Dear colleague,

Here is a worked problem on how molecular orientations soften a shear modulus, and on why your ultrasonic and phonon measurements need not give the same modulus. The setting is a model of fcc C60 above 260 K, in its orientationally disordered phase.

PROBLEM

A shear strain e (engineering strain, dimensionless) couples bilinearly to a dimensionless orientational variable Y of the same symmetry. All material parameters below are assumed values of the model:

bare shear modulus c₀ = 10 GPa
coupling g = 0.1 GPa
Curie constant C = 50 K/MPa
Curie–Weiss temperature T₀ = 150 K
mass density ρ = 1700 kg/m³
relaxation time of Y at fixed strain, at 300 K: τ = 10 ps

At fixed strain, Y has the susceptibility χ = C/(T − T₀).

(a) Find the static modulus c(T) and the temperature Tc at which it would vanish. Evaluate c at 270, 300 and 340 K.
(b) At 300 K, which modulus governs ultrasound of frequency 10 MHz?
(c) At 300 K, find the frequency of a transverse phonon with q = 1 nm⁻¹ along a cube axis, and the width and weight of the central peak that accompanies it.

SOLUTION

(a) Static softening

To second order, the free energy per volume is

F = ½c₀e² + g e Y + Y²/(2χ).

With the strain held fixed, ∂F/∂Y = 0 gives Y = −gχe. Inserting this gives F = ½(c₀ − g²χ)e², so that

c(T) = c₀ − g²χ = c₀(T − Tc)/(T − T₀), with Tc = T₀ + g²C/c₀.

The coupling enters squared, so its sign does not matter. The shift is

g²C/c₀ = (0.1 GPa)² × 50 K/MPa / (10 GPa) = 50.0 K,

and therefore Tc = 200 K. This lies below 260 K, so the model's modulus stays positive throughout the stated range. The values are

c(270 K) = 5.83 GPa
c(300 K) = 6.67 GPa
c(340 K) = 7.37 GPa

The modulus falls on cooling because χ grows.

(b) Ultrasound

Let Y relax towards its equilibrium value at the instantaneous strain:

τ dY/dt = −(Y + gχe).

For e ∝ exp(−iωt) this gives Y = −gχe/(1 − iωτ). The stress is σ = ∂F/∂e = c₀e + gY, so the dynamic modulus is

c(ω) = c₀ − g²χ/(1 − iωτ).

Your ultrasound has ωτ = 2π × 10 MHz × 10 ps = 6.28 × 10⁻⁴, far below 1. The orientations follow the strain, and the real part of the modulus,

c₀ − g²χ/(1 + ω²τ²) = 6.67 GPa,

is the softened static value to the figures shown. The sound velocity is √(c/ρ) = 1980 m/s.

(c) Phonon and central peak

For a transverse displacement u ∝ exp(iqx − iωt) driven by a force density of the same form, the equation of motion gives the response

G(ω) = 1/[c(ω)q² − ρω²].

Try the unsoftened frequency first:

Ω₀ = q√(c₀/ρ) = 2.43 ps⁻¹, or ħΩ₀ = 1.60 meV.

Here Ω₀τ = 24.3, well above 1. The orientations cannot follow, and the real part of c(Ω₀) is 9.99 GPa, close to c₀. The phonon therefore lies near Ω₀, without the static softening.

The dynamic modulus c(ω) = c₀ − g²χ/(1 − iωτ) from part (b) links the two measurements, and its real part is plotted here against ω at 300 K, with τ = 10 ps and the other material parameters as listed in the problem. It rises from the static plateau at 6.67 GPa to the bare value of 10 GPa around ωτ = 1. The vertical lines show your 10 MHz ultrasound on the lower plateau and the phonon with q = 1 nm⁻¹ on the upper one.

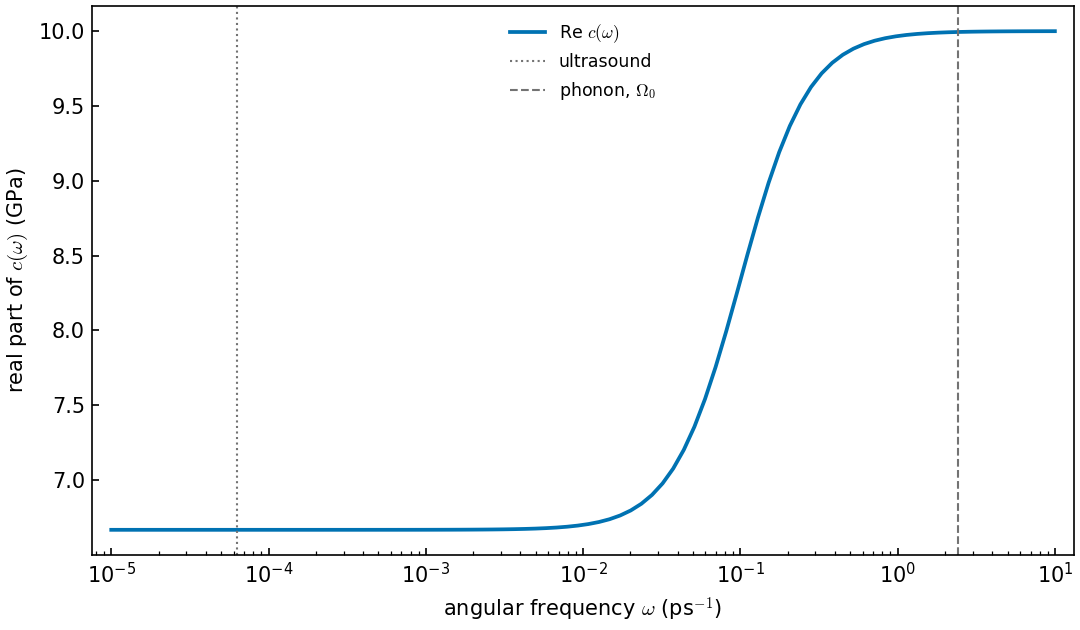

The softening reappears at low frequency. For |ω| ≪ Ω₀, drop ρω² and write c for the static modulus. Then

G(ω) ≈ (1/c₀q²) [1 + (g²χ/c)/(1 − iω/Γ)], with Γ = c/(c₀τ).

Since ħΩ₀ is less than a tenth of k_BT, use the classical fluctuation–dissipation theorem, by which the displacement spectrum is proportional to Im G(ω)/ω. The second term then gives a Lorentzian centred at ω = 0 with half-width at half-maximum

Γ = (6.67 GPa / 10 GPa) / (10 ps) = 0.0667 ps⁻¹, or ħΓ = 0.0439 meV.

By the Kramers–Kronig relation, the integrated spectrum is proportional to G(0) = 1/(cq²). The central term contributes g²χ/(c c₀q²) to G(0), so its share of the total intensity is

g²χ/c₀ = 1 − c/c₀ = 0.333.

The rest belongs to the phonon pair at ±Ω₀.

So, at the same temperature, your ultrasound measures 6.67 GPa, while the phonon frequency reflects a modulus near 10 GPa. The two results agree once the central peak is counted: its fractional weight equals the fractional softening of the static modulus.